# Skyrmion Hall angle from the Thiele equation

## Problem

A magnetic texture moves without change of shape along a perpendicularly magnetised track.

(a) Derive its equation of motion from the Landau–Lifshitz–Gilbert equation.

(b) Reduce the coefficients of that equation to radial integrals for a circular texture.

(c) Find the angle $\Theta$ between the velocity and the driving force.

(d) Evaluate $\Theta$ for a skyrmion bounded by one circular wall of radius $R$ and width parameter $w$.

(e) Find the force exerted by a damping-like spin–orbit torque.

(f) Apply the results to a skyrmionium, which consists of two concentric walls.

(g) Compute the motion of a skyrmionium in a model Co-based track, and compare it with that of a skyrmion of the same outer radius.

## Premises and conventions

**P1. Film.** The film lies in the $xy$ plane, and the axes $x,y,z$ are right-handed. Its thickness $t_F$ and saturation magnetisation $M_s$ are uniform. The unit vector $\mathbf m$ along the magnetisation is independent of $z$ and tends to $+\hat{\mathbf z}$ far from the texture. The track runs along $x$. It is taken to be wide, in the sense that its edges exert no force and area integrals extend over the whole plane.

**P2. Dynamics.** The magnetisation obeys the Landau–Lifshitz–Gilbert equation without thermal noise,

$$\partial_t\mathbf m=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\partial_t\mathbf m ,\tag{1}$$

where $\gamma>0$ is the magnitude of the gyromagnetic ratio and $\alpha>0$ is the Gilbert damping. The field, in tesla, is

$$\mathbf B=-\frac{1}{M_st_F}\frac{\delta E}{\delta\mathbf m}+B_{\rm DL}\,\mathbf m\times\boldsymbol\sigma .\tag{2}$$

Here $E$ is the magnetic energy, with the functional derivative defined by $\delta E=\int(\delta E/\delta\mathbf m)\cdot\delta\mathbf m\,\mathrm d^2r$. The second term represents the damping-like spin–orbit torque, with uniform amplitude $B_{\rm DL}$ and uniform unit polarisation $\boldsymbol\sigma$. No other current-induced torque acts.

**P3. Rigidity.** The texture keeps a fixed shape and orientation,

$$\mathbf m(\mathbf r,t)=\mathbf m_0\big(\mathbf r-\mathbf X(t)\big),\qquad \mathbf v=\dot{\mathbf X}.$$

Its degrees of freedom are the two components of $\mathbf X$. Equation (1) is accordingly imposed through its projections on the two translation modes $\partial_x\mathbf m$ and $\partial_y\mathbf m$.

**P4. Circular symmetry.** In polar coordinates $(r,\varphi)$ about $\mathbf X$,

$$\mathbf m=(\sin\theta\cos\Phi,\ \sin\theta\sin\Phi,\ \cos\theta),\qquad \theta=\theta(r),\qquad \Phi=\varphi+\psi ,$$

with constant helicity $\psi$. The boundary values are $\theta(\infty)=0$ and $\theta(0)=n\pi$, where $n=1$ for a skyrmion and $n=2$ for a skyrmionium.

The indices $i,j$ run over $x,y$, and repeated indices are summed. The antisymmetric symbol has $\epsilon_{xy}=1$, and a prime denotes $\mathrm d/\mathrm dr$. The topological charge and the dissipation tensor, both dimensionless, are defined by

$$Q=\frac1{4\pi}\int\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)\,\mathrm d^2r,\qquad D_{ij}=\int\partial_i\mathbf m\cdot\partial_j\mathbf m\,\mathrm d^2r .\tag{3}$$

The angle $\Theta$ is counted from the force to the velocity, and is positive when anticlockwise as seen from $+z$.

## Solution

### (a) The Thiele equation

**Step 1. Solve for the transverse field.** Since $|\mathbf m|=1$, every derivative of $\mathbf m$ is perpendicular to $\mathbf m$. For any vector $\mathbf a$ one has $\mathbf m\times(\mathbf m\times\mathbf a)=-\mathbf a_\perp$, where $\mathbf a_\perp$ is the part of $\mathbf a$ perpendicular to $\mathbf m$. The cross product of $\mathbf m$ with Eq. (1) is therefore $\mathbf m\times\partial_t\mathbf m=\gamma\mathbf B_\perp-\alpha\,\partial_t\mathbf m$, or

$$\gamma\mathbf B_\perp=\mathbf m\times\partial_t\mathbf m+\alpha\,\partial_t\mathbf m .\tag{4}$$

**Step 2. Project on a translation.** By P3 and the chain rule, $\partial_t\mathbf m=-v_j\,\partial_j\mathbf m$. Take the scalar product of Eq. (4) with $\partial_i\mathbf m$. On the left, $\mathbf B_\perp$ may be replaced by $\mathbf B$, because $\partial_i\mathbf m$ is perpendicular to $\mathbf m$. On the right, the triple product is reordered as

$$\partial_i\mathbf m\cdot(\mathbf m\times\partial_j\mathbf m)=-\,\mathbf m\cdot(\partial_i\mathbf m\times\partial_j\mathbf m).$$

This gives

$$\gamma\,\mathbf B\cdot\partial_i\mathbf m=v_j\,\mathbf m\cdot(\partial_i\mathbf m\times\partial_j\mathbf m)-\alpha\,v_j\,\partial_i\mathbf m\cdot\partial_j\mathbf m .$$

The triple product is antisymmetric in $i$ and $j$, so by Eq. (3) its area integral is $4\pi Q\,\epsilon_{ij}$. Integration over the plane yields

$$\gamma\int\mathbf B\cdot\partial_i\mathbf m\,\mathrm d^2r=4\pi Q\,\epsilon_{ij}v_j-\alpha D_{ij}v_j .\tag{5}$$

**Step 3. Identify the force.** Define

$$F_i=-M_st_F\int\mathbf B\cdot\partial_i\mathbf m\,\mathrm d^2r .\tag{6}$$

A displacement $\delta X_i$ changes the magnetisation by $-\delta X_i\,\partial_i\mathbf m$, so that

$$\frac{\partial E}{\partial X_i}=-\int\frac{\delta E}{\delta\mathbf m}\cdot\partial_i\mathbf m\,\mathrm d^2r .$$

Insert Eq. (2) into Eq. (6) and use $(\mathbf m\times\boldsymbol\sigma)\cdot\partial_i\mathbf m=-\boldsymbol\sigma\cdot(\mathbf m\times\partial_i\mathbf m)$. Then

$$F_i=-\frac{\partial E}{\partial X_i}+M_st_FB_{\rm DL}\,\boldsymbol\sigma\cdot\int\mathbf m\times\partial_i\mathbf m\,\mathrm d^2r .\tag{7}$$

The first term is the mechanical force derived from the energy, which confirms the sign and normalisation of Eq. (6). The second is the force due to the current.

**Step 4. Collect the terms.** Introduce the spin angular momentum per unit area, $s=M_st_F/\gamma$. Multiply Eq. (5) by $-s$ and note that $\epsilon_{ij}v_j=-(\hat{\mathbf z}\times\mathbf v)_i$. The result is the Thiele equation,

$$\boxed{\ \mathbf F=s\,\big(\alpha D\,\mathbf v+4\pi Q\,\hat{\mathbf z}\times\mathbf v\big)\ }\tag{8}$$

It states that three forces sum to zero: the drive $\mathbf F$, the drag $-s\alpha D\mathbf v$ and the gyrotropic force $-4\pi Qs\,\hat{\mathbf z}\times\mathbf v$. The last is perpendicular to the velocity and does no work.

### (b) Coefficients of a circular texture

**Step 5. Differentiate the texture.** Introduce the unit vectors

$$\mathbf e_\theta=(\cos\theta\cos\Phi,\ \cos\theta\sin\Phi,\ -\sin\theta),\qquad \mathbf e_\Phi=(-\sin\Phi,\ \cos\Phi,\ 0).$$

They form a right-handed orthonormal triad with $\mathbf m$, so that $\mathbf m\times\mathbf e_\theta=\mathbf e_\Phi$, $\mathbf e_\theta\times\mathbf e_\Phi=\mathbf m$ and $\mathbf m\times\mathbf e_\Phi=-\mathbf e_\theta$. By P4, $\partial_r\mathbf m=\theta'\mathbf e_\theta$ and $\partial_\varphi\mathbf m=\sin\theta\,\mathbf e_\Phi$. The Cartesian derivatives follow from the chain rule:

$$\begin{aligned}\partial_x\mathbf m&=\theta'\cos\varphi\;\mathbf e_\theta-\frac{\sin\theta}{r}\sin\varphi\;\mathbf e_\Phi ,\\ \partial_y\mathbf m&=\theta'\sin\varphi\;\mathbf e_\theta+\frac{\sin\theta}{r}\cos\varphi\;\mathbf e_\Phi .\end{aligned}\tag{9}$$

**Step 6. Topological charge.** Equation (9) gives $\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)=\theta'\sin\theta/r$. With $\mathrm d^2r=r\,\mathrm dr\,\mathrm d\varphi$, the radial integrand is a total derivative:

$$Q=\frac12\int_0^\infty\theta'\sin\theta\,\mathrm dr=\frac{\cos\theta(0)-\cos\theta(\infty)}{2}=\frac{(-1)^n-1}{2}.\tag{10}$$

The charge is thus fixed by the boundary values. A skyrmion, whose core points down, has $Q=-1$. A skyrmionium, whose core points up like the background, has $Q=0$.

**Step 7. Dissipation tensor.** From Eq. (9),

$$\partial_x\mathbf m\cdot\partial_x\mathbf m=\theta'^2\cos^2\varphi+\frac{\sin^2\theta}{r^2}\sin^2\varphi ,$$

$$\partial_x\mathbf m\cdot\partial_y\mathbf m=\Big(\theta'^2-\frac{\sin^2\theta}{r^2}\Big)\sin\varphi\cos\varphi .$$

The $yy$ product is the $xx$ product with $\sin\varphi$ and $\cos\varphi$ interchanged. Over a full turn, $\cos^2\varphi$ and $\sin^2\varphi$ each integrate to $\pi$, and $\sin\varphi\cos\varphi$ integrates to zero. Hence $D_{ij}=d\,\delta_{ij}$, with

$$d=\pi\int_0^\infty\Big(\theta'^2+\frac{\sin^2\theta}{r^2}\Big)\,r\,\mathrm dr>0 .\tag{11}$$

Neither $Q$ nor $d$ depends on the helicity.

### (c) The Hall angle

**Step 8. Invert the Thiele equation.** With the isotropic tensor of Step 7, Eq. (8) reads

$$\begin{pmatrix}F_x\\F_y\end{pmatrix}=s\begin{pmatrix}\alpha d&-4\pi Q\\4\pi Q&\alpha d\end{pmatrix}\begin{pmatrix}v_x\\v_y\end{pmatrix}.$$

The determinant of the matrix is $(\alpha d)^2+(4\pi Q)^2$. It is positive, so the solution is unique:

$$\mathbf v=\frac{\alpha d\,\mathbf F-4\pi Q\,\hat{\mathbf z}\times\mathbf F}{s\,[(\alpha d)^2+(4\pi Q)^2]},\qquad |\mathbf v|=\frac{|\mathbf F|}{s\sqrt{(\alpha d)^2+(4\pi Q)^2}} .\tag{12}$$

**Step 9. Read off the angle.** For $\mathbf F\neq0$, the vector $\hat{\mathbf z}\times\mathbf F$ is $\mathbf F$ turned anticlockwise by a right angle. The velocity component along $\mathbf F$ is proportional to $\alpha d$ and is positive, so $|\Theta|<\pi/2$. The component along $\hat{\mathbf z}\times\mathbf F$ is proportional to $-4\pi Q$, with the same factor. Their ratio is

$$\boxed{\ \tan\Theta=-\frac{4\pi Q}{\alpha d},\qquad |\tan\Theta|=\frac{4\pi|Q|}{\alpha d}\ }\tag{13}$$

Under P1–P4 the angle is independent of the size and origin of the force and, for a given shape, of $s$. A skyrmion with $Q=-1$ that is pushed along $+x$ is deflected towards $+y$.

**Step 10. Bound the angle.** Apply $a^2+b^2\ge2|ab|$ to the integrand of Eq. (11) and compare with Eq. (10):

$$d\ge2\pi\int_0^\infty|\theta'\sin\theta|\,\mathrm dr\ge4\pi|Q| .$$

It follows that $|\tan\Theta|\le1/\alpha$ for every profile allowed by P4.

### (d) A single circular wall

**Step 11. Specify the profile.** The value of $d$ requires a shape, which is a further premise.

**P5. Wall profile.** A circular wall of radius $R$ and width parameter $w$, with $R>w$, has

$$\tan\frac\theta2=\Big(\frac Rr\Big)^{p},\qquad p=\frac Rw>1 .\tag{14}$$

This profile has $\theta(0)=\pi$ and $\theta(\infty)=0$, and therefore $Q=-1$. In terms of $u=p\ln(r/R)$ it reads $\tan(\theta/2)=\mathrm e^{-u}$. The half-angle formulas and one differentiation give

$$\sin\theta=\operatorname{sech}u,\qquad\cos\theta=\tanh u,\qquad\theta'=-\frac pr\sin\theta .\tag{15}$$

Equation (15) fixes the meaning of the two lengths: $m_z$ vanishes at $r=R$, and the slope there is $\theta'=-1/w$. At $r=R+\zeta w$ one has $u=p\ln(1+\zeta/p)$, which tends to $\zeta$ as $p\to\infty$ at fixed $\zeta$. A wall of large radius therefore takes the planar form $m_z=\tanh[(r-R)/w]$.

**Step 12. Integrate.** By Eq. (15) the two terms of Eq. (11) are in the constant ratio $p^2:1$. With $\mathrm dr/r=\mathrm du/p$,

$$d=\pi(p^2+1)\int_0^\infty\sin^2\theta\,\frac{\mathrm dr}{r}=\pi\,\frac{p^2+1}{p}\int_{-\infty}^{\infty}\operatorname{sech}^2u\;\mathrm du .$$

The last integral is the change of $\tanh u$ over the real line, which is 2. Hence

$$\boxed{\ d=2\pi\Big(\frac Rw+\frac wR\Big)\ }\tag{16}$$

The term $2\pi R/w$ comes from the rotation of $\mathbf m$ across the wall. The term $2\pi w/R$ comes from its rotation along the circumference.

**Step 13. Insert into the angle.** For $|Q|=1$, Eqs. (13) and (16) give

$$\boxed{\ |\tan\Theta|=\frac{2}{\alpha\,(R/w+w/R)}=\frac{2w}{\alpha R}\,\frac1{1+w^2/R^2}\ }\tag{17}$$

For $R\gg w$ this becomes

$$|\tan\Theta|\simeq\frac{2w}{\alpha R},\tag{18}$$

which exceeds the value of Eq. (17) by the fraction $w^2/R^2$. At fixed $w$ and $\alpha$ the angle decreases with radius, because $d$ grows with $R$ while $Q$ stays the same. As $R\to w$, Eq. (17) approaches the bound $1/\alpha$ of Step 10.

### (e) The force of the spin–orbit torque

**P6. Drive.** The track is homogeneous, so $E$ does not depend on $\mathbf X$. The walls are of Néel type with $\psi=0$. A current density $J$ flows along $+x$ in an adjacent layer and produces

$$\boldsymbol\sigma=-\hat{\mathbf y},\qquad B_{\rm DL}=\frac{\hbar\,\xi J}{2q_eM_st_F},\tag{19}$$

where $q_e$ is the elementary charge. This relation defines the torque efficiency $\xi$, taken to be positive.

**Step 14. Direction and size of the force.** By P6 the first term of Eq. (7) vanishes. For the second term, Eq. (9) and the cross products of Step 5 give

$$(\mathbf m\times\partial_x\mathbf m)_y=\theta'\cos^2\varphi+\frac{\sin\theta\cos\theta}{r}\sin^2\varphi ,$$

$$(\mathbf m\times\partial_y\mathbf m)_y=\Big(\theta'-\frac{\sin\theta\cos\theta}{r}\Big)\sin\varphi\cos\varphi .$$

The second expression integrates to zero over $\varphi$, so $F_y=0$. The first yields

$$\mathbf F=M_st_FB_{\rm DL}\,\ell\;\hat{\mathbf x},\qquad \ell=-\pi\int_0^\infty\big(r\theta'+\sin\theta\cos\theta\big)\,\mathrm dr .\tag{20}$$

The force lies along the track. For $\ell>0$, the angle $\Theta$ is therefore also the angle between the velocity and the current.

**Step 15. The length $\ell$ for one wall.** Put $r=R\,\mathrm e^{u/p}$, so that $\mathrm dr=(r/p)\,\mathrm du$, and use Eq. (15). The first part of the integral is

$$-\int_0^\infty r\theta'\,\mathrm dr=RK,\qquad K=\int_{-\infty}^{\infty}\mathrm e^{u/p}\operatorname{sech}u\;\mathrm du .$$

The substitution $\eta=\mathrm e^{2u}$ turns $K$ into Euler's beta integral, which converges for $p>1$:

$$K=\int_0^\infty\frac{\eta^{\,\mu-1}}{1+\eta}\,\mathrm d\eta=\frac{\pi}{\sin\pi\mu}=\frac{\pi}{\cos(\pi/2p)},\qquad\mu=\frac12+\frac1{2p}.$$

In the second part, $\operatorname{sech}u\tanh u$ is the derivative of $-\operatorname{sech}u$. Integration by parts, with boundary terms that vanish for $p>1$, gives

$$\int_0^\infty\sin\theta\cos\theta\,\mathrm dr=\frac Rp\int_{-\infty}^{\infty}\mathrm e^{u/p}\operatorname{sech}u\tanh u\;\mathrm du=\frac{RK}{p^2}.$$

Combining the two parts,

$$\ell=\pi^2R\,\frac{1-w^2/R^2}{\cos(\pi w/2R)} .\tag{21}$$

This length is positive, and $\ell\simeq\pi^2R$ for $R\gg w$.

### (f) The skyrmionium

**Step 16. The angle vanishes.** For $n=2$, Eq. (10) gives $Q=0$, while Eq. (11) still gives $d>0$. Equations (12), (13) and (20) then reduce to

$$\boxed{\ \Theta=0,\qquad\mathbf v=\frac{\mathbf F}{s\alpha d}=\frac{\gamma B_{\rm DL}\,\ell}{\alpha d}\;\hat{\mathbf x}\ }\tag{22}$$

The result $\Theta=0$ uses P1–P4 and no particular profile. It holds for any radii and any $\alpha>0$.

**Step 17. Coefficients of two walls.** The speed requires a shape.

**P7. Skyrmionium profile.** The polar angle is $\theta=\theta_1+\theta_2$, where $\theta_k$ is the wall of Eq. (14) with radius $R_k$ and $p_k=R_k/w$, and $w<R_1<R_2$.

This angle falls monotonically from $2\pi$ to 0. To separate the contributions of the two walls, use $\theta_1'\theta_2'=p_1p_2\sin\theta_1\sin\theta_2/r^2$, which follows from Eq. (15), together with the identities

$$\sin^2\theta=\sin^2\theta_1+\sin^2\theta_2+2\sin\theta_1\sin\theta_2\cos\theta ,$$

$$\sin\theta\cos\theta=\sin\theta_1\cos\theta_1+\sin\theta_2\cos\theta_2-2\sin\theta_1\sin\theta_2\sin\theta .$$

Equations (11) and (20) become

$$d=d_1+d_2+d_{12},\qquad d_{12}=2\pi\int_0^\infty\sin\theta_1\sin\theta_2\,(p_1p_2+\cos\theta)\,\frac{\mathrm dr}{r},\tag{23}$$

$$\ell=\ell_1+\ell_2+\ell_{12},\qquad \ell_{12}=2\pi\int_0^\infty\sin\theta_1\sin\theta_2\sin\theta\,\mathrm dr .\tag{24}$$

Here $d_k$ and $\ell_k$ are the single-wall values of Eqs. (16) and (21), and $d_{12}$ and $\ell_{12}$ measure the overlap of the walls. If the overlap terms are dropped and the large-radius forms are used, then $d\simeq2\pi(R_1+R_2)/w$ and $\ell\simeq\pi^2(R_1+R_2)$. The radii cancel in Eq. (22), which leaves the estimate

$$v_0=\frac{\pi\gamma B_{\rm DL}\,w}{2\alpha}.\tag{25}$$

**Step 18. Cancellation of the gyrotropic forces.** Divide the plane at the radius where $\theta=\pi$, and apply the integral of Eq. (10) to each part. The inner disc, where $\theta$ falls from $2\pi$ to $\pi$, carries charge $+1$. The outer region, where it falls from $\pi$ to 0, carries charge $-1$. By P3 both parts have the same velocity $v\,\hat{\mathbf x}$, so their gyrotropic forces are

$$\mathbf F_{\rm in}=-4\pi sv\,\hat{\mathbf y},\qquad\mathbf F_{\rm out}=+4\pi sv\,\hat{\mathbf y}.\tag{26}$$

These forces cancel. The drag forces of the two parts add, because the integrand of Eq. (11) is non-negative.

### (g) Numerical illustration

The Co-based track is represented by a model film. All parameters in the following table are assumed, and the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Saturation magnetisation $M_s$ | 10⁶ A/m |
| Thickness $t_F$ | 1 nm |
| Gilbert damping $\alpha$ | 0.2 |
| Factor $g$ in $\gamma=g\mu_B/\hbar$ | 2 |
| Torque efficiency $\xi$ | 0.1 |
| Wall width parameter $w$ | 5 nm |
| Inner radius $R_1$ | 25 nm |
| Outer radius $R_2$ | 75 nm |

The applied current density is $J$ = 10¹¹ A/m². The parameters give $\gamma$ = 1.76 × 10¹¹ s⁻¹ T⁻¹ and $s$ = 5.69 × 10⁻¹⁵ kg/s, and Eq. (19) gives $B_{\rm DL}$ = 3.29 mT.

**Coefficients.** Equation (16) gives $d_1$ = 32.67 and $d_2$ = 94.67. Numerical integration of Eq. (23) gives $d_{12}$ = 0.93, so the skyrmionium has $d$ = 128.27.

Equation (21) gives $\ell_1$ = 249.1 nm and $\ell_2$ = 741.0 nm. Numerical integration of Eq. (24) gives $\ell_{12}$ = 0.5 nm, so $\ell$ = 990.6 nm.

**Skyrmionium.** By Eq. (20) the driving force is 3.26 pN. By Eq. (22) the texture moves along the track at 22.4 m/s. The estimate of Eq. (25) is 22.7 m/s, which is higher by 1.7 %. The two opposed gyrotropic forces of Eq. (26) each have the magnitude 1.60 pN.

**Skyrmion of the same outer radius.** Removing the inner wall leaves a skyrmion with $R=R_2$, $Q=-1$, $d=d_2$ and $\ell=\ell_2$. Equation (17) gives $\tan\Theta$ = 0.6637, and the large-radius form, Eq. (18), gives 0.6667. The velocity components follow from Eq. (12).

| Quantity | Skyrmionium | Skyrmion |
|---|---|---|
| Charge $Q$ | 0 | −1 |
| Dissipation coefficient $d$ | 128.3 | 94.7 |
| Force $F_x$ (pN) | 3.26 | 2.44 |
| Velocity $v_x$ (m/s) | 22.4 | 15.7 |
| Velocity $v_y$ (m/s) | 0 | 10.4 |
| Hall angle $\Theta$ (degrees) | 0 | 33.6 |

At the same current density, the model skyrmion moves at 33.6° to the track axis. The model skyrmionium moves parallel to the axis and advances along it 1.42 times as fast.

How large must a skyrmion be before its deflection becomes small? The figure shows $\Theta$ against $R$ at fixed $w$ = 5 nm, from Eq. (17) for the model damping $\alpha$ = 0.2 and for $\alpha$ = 0.05, together with the large-radius form, Eq. (18), which departs from the full result only when $R$ is within a few $w$. The angle passes through $\pi/4$ near $R=2w/\alpha$, which is 50 nm for the model track, and becomes small only far beyond that radius, whereas the skyrmionium has $\Theta=0$ at any size and damping.

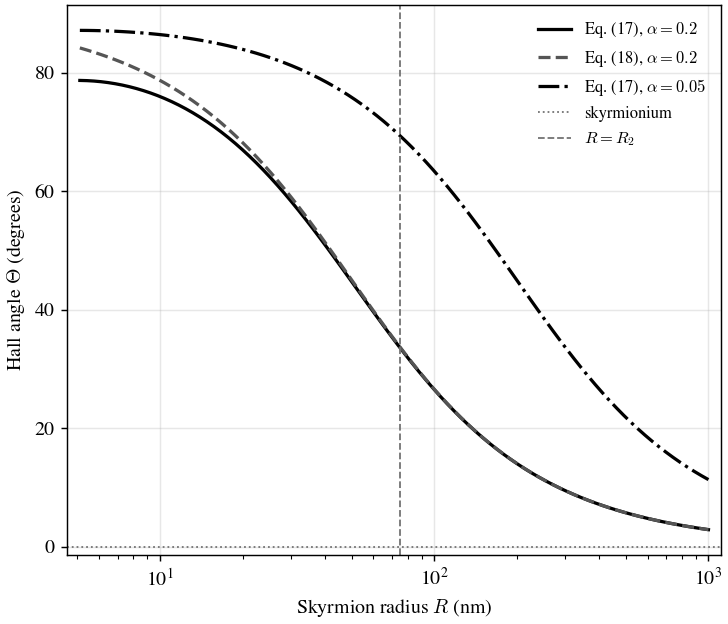

